# Response of two-beam exposure latitude to mask changes

**Question.** Equal lines and spaces of pitch $p$ = 500 nm are printed at $\lambda$ = 365 nm. The mask has equal clear and absorbing stripes; the absorber transmits $T$ = 8% of the intensity with phase shift $\pi$. Predict, then calculate, how the normalized image log-slope (NILS) and exposure latitude respond when, separately:

- (a) $T$ falls to 6%;
- (b) $T$ rises to 15%;
- (c) the absorber becomes opaque;
- (d) the openings widen to 270 nm;
- (e) the wafer is defocused by 500 nm.

Which transmission is best for equal stripes?

**Premises.** Take scalar imaging, a thin mask dimensioned at wafer scale, and an aberration-free lens of assumed numerical aperture 0.6. One tilted plane wave sends orders 0 and 1 to $\sin\theta=\mp\lambda/2p$, of magnitude 0.365; all other orders miss the pupil. The resist has a sharp threshold, and the dose is reset each time to print equal lines and spaces. The assumed linewidth tolerance is $\pm\varepsilon$, with $\varepsilon$ = 10%.

**Derivation.** With clear fraction $d$ and absorber amplitude $-t$, where $t=\sqrt T$, the Fourier amplitudes are

$$a_0=(1+t)d-t,\qquad a_1=\frac{1+t}{\pi}\sin\pi d,$$

both positive here. Measuring $x$ from an opening's centre,

$$I(x)=a_0^2+a_1^2+2a_0a_1\cos(2\pi x/p).$$

At the edge $x=p/4$, with $r=a_1/a_0$ and $u=\ln r$, the NILS is

$$N=\frac p2\left|\frac{d\ln I}{dx}\right|=\frac{2\pi r}{1+r^2}=\frac{\pi}{\cosh u}\le\pi.$$

At the tolerance limits the edge lies at $x=p(1\mp\varepsilon)/4$, where $I\propto1\pm(N/\pi)\sin(\pi\varepsilon/2)$. The required dose $D$ varies as $1/I$, so the latitude is

$$\Lambda=\ln\frac{D_{\max}}{D_{\min}}=2\,\mathrm{artanh}\left(\frac N\pi\sin\frac{\pi\varepsilon}{2}\right).$$

Both $N$ and $\Lambda$ therefore rise when $|u|$ shrinks.

**Reasoning.** Initially $u_0$ = 0.130: the first order is too strong, but no change can raise $N$ by more than 0.85%. Expanding to lowest order about $d=1/2$ and the initial $t$, and for small $u$,

$$\Delta u\approx\frac{2\,\Delta t}{1-t^2}-\frac{2(1+t)}{1-t}\,\Delta d,\qquad \frac{\Delta N}{N}\approx\frac{u_0^2-u^2}{2}.$$

(a) Less antiphase light strengthens $a_0$ and weakens $a_1$. With $u\approx$ 0.048, the orders are better balanced: a gain.

(b) The imbalance grows to $u\approx$ 0.36: a loss.

(c) Directly, $u=\ln(2/\pi)$ = −0.45. This overshoots balance by more than $u_0$: a loss.

(d) Widening raises $a_0$, while $a_1$ is stationary. With $u\approx$ −0.013, nearly the whole available gain is recovered.

(e) Defocus $z$ adds the phase $2\pi z\cos\theta/\lambda$, equal for both orders: no change.

**Calculation.** The unexpanded formulas confirm each sign.

| Case | $r$ | $N$ | Estimated $\Delta N/N$ (%) | Calculated $\Delta N/N$ (%) | $\Lambda$ |
|---|---|---|---|---|---|
| Initial, (e) | 1.139 | 3.115 | 0 | 0 | 0.3128 |
| (a) | 1.050 | 3.138 | +0.73 | +0.73 | 0.3151 |
| (b) | 1.441 | 2.943 | −5.5 | −5.5 | 0.2952 |
| (c) | 0.637 | 2.846 | −9.4 | −8.6 | 0.2854 |
| (d) | 0.988 | 3.141 | +0.84 | +0.84 | 0.3154 |

**Best transmission.** For $d=1/2$,

$$r=\frac{2(1+t)}{\pi(1-t)},\qquad\text{so } r=1 \text{ requires } t=\frac{\pi-2}{\pi+2}.$$

This amplitude, 0.222, means $T$ = 4.9% and gives $N=\pi$, $\Lambda$ = 0.3155. Because $N$ is unchanged under $r\to1/r$, lowering $T$ from 8% improves on the initial latitude as long as $T$ stays above 2.5%.

The NILS $N$ is plotted against the transmission $T$ at the pitch $p$ = 500 nm, for equal stripes and for openings widened to 270 nm. For equal stripes it peaks at $N=\pi$ when $T$ = 4.9% and exceeds its initial value only between 2.5% and 8%. Widening the openings leaves the height of the peak unchanged but moves it close to the initial transmission, which is why (d) recovers nearly the whole available gain.

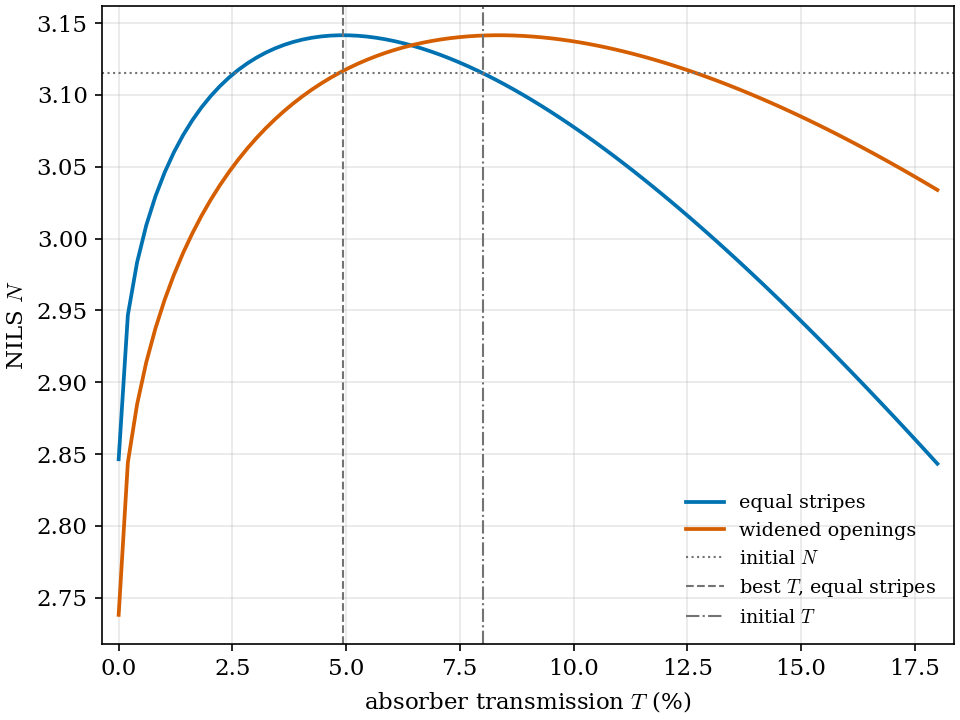

